# Prediction: halve the averaging ball, and the late-time level stays put

In the free Maxwell field, the commutator of two potentials in Coulomb gauge has a tail at spacelike separation, while that of two electric fields is confined to the light cone. The curves below are evaluated from the closed formulas for components along the separation $\mathbf r$ ($\hbar=c=1$, Heaviside-Lorentz units). The first operator is averaged over a ball of radius $a=L$ with weight $\propto(1-s^2/a^2)^{12}$, where $s$ is the distance from its centre; $r$ runs from the second operator to that centre.

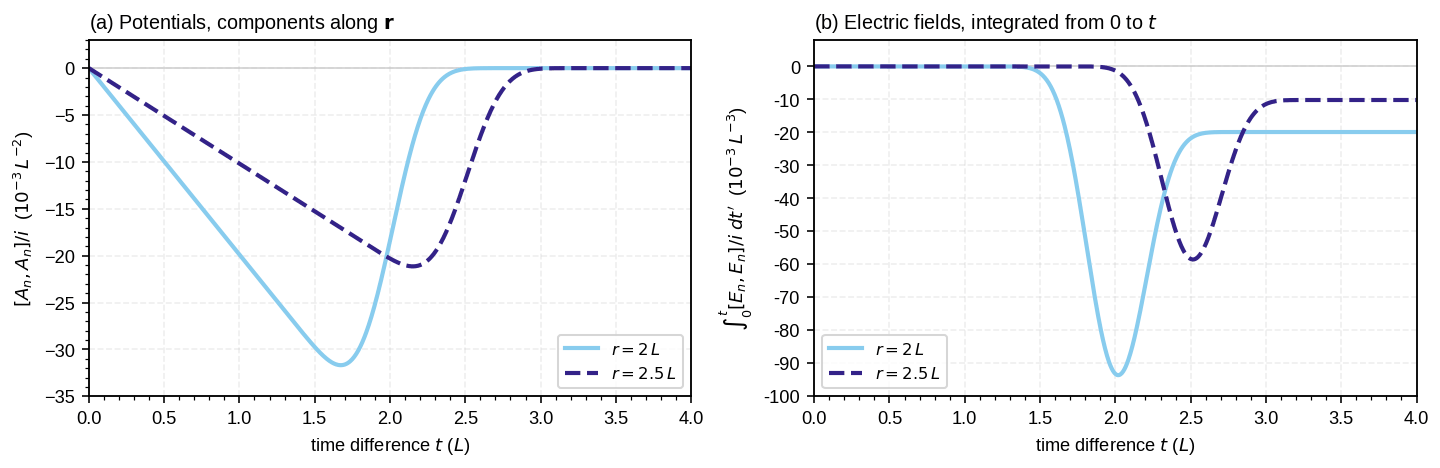

Take the slope of the light blue line in (a) over the first $L$ of time, then read the level at which the light blue curve in (b) settles. They are the same number, in the same units. The dashed pair agrees in the same way.

The link is $\mathbf E=-\partial_t\mathbf A$, which gives $[E_n,E_n]=-\partial_t^2[A_n,A_n]$. Each curve in (b) is therefore the initial slope of its partner in (a) minus the current slope. Once the front has passed, the current slope is zero and only the initial one remains. A causal field commutator, integrated through the front, thus returns the strength of a potential tail that existed before the front arrived.

**Prediction.** Let $a$ shrink to $0.5\,L$, with the same weight profile and the same distances.

- **The final levels in (b) do not move.** Outside the cone the tail is a harmonic function of position, so its average over the ball equals its value at the centre, whatever the radius. The initial slopes in (a) are fixed, and the levels in (b) with them.

- **The dips in (b) become about half as wide and nearly twice as deep.** For a point operator, the integrated commutator is
$$-\frac{1}{2\pi r^2}\left[\delta(t-r)+\frac{\theta(t-r)}{r}\right].$$
Averaging turns the delta function into a pulse whose height scales as $1/a$, and the step into a smooth rise that stands at one half when $t=r$. If $d$ is the present depth and $P$ the final level, both negative, the front supplies $d-P/2$. Doubling that part alone gives a new minimum near $2d-P/2$. With the light blue values read from (b), this is about $-180\times10^{-3}\,L^{-3}$, well below the present frame.

- **The minima in (a) become deeper, later and sharper.** Each straight line continues closer to $t=r$ before it turns. Extend the light blue line to $t=2\,L$ with a ruler: the new minimum should lie between the present one and the point you reach, which is the limit for a vanishing ball.

The invariance of the final level requires $a<r$, so that the ball excludes the second operator's position. Within that range, the depth of a dip reports how finely the field is probed, and the level after it reports only the distance.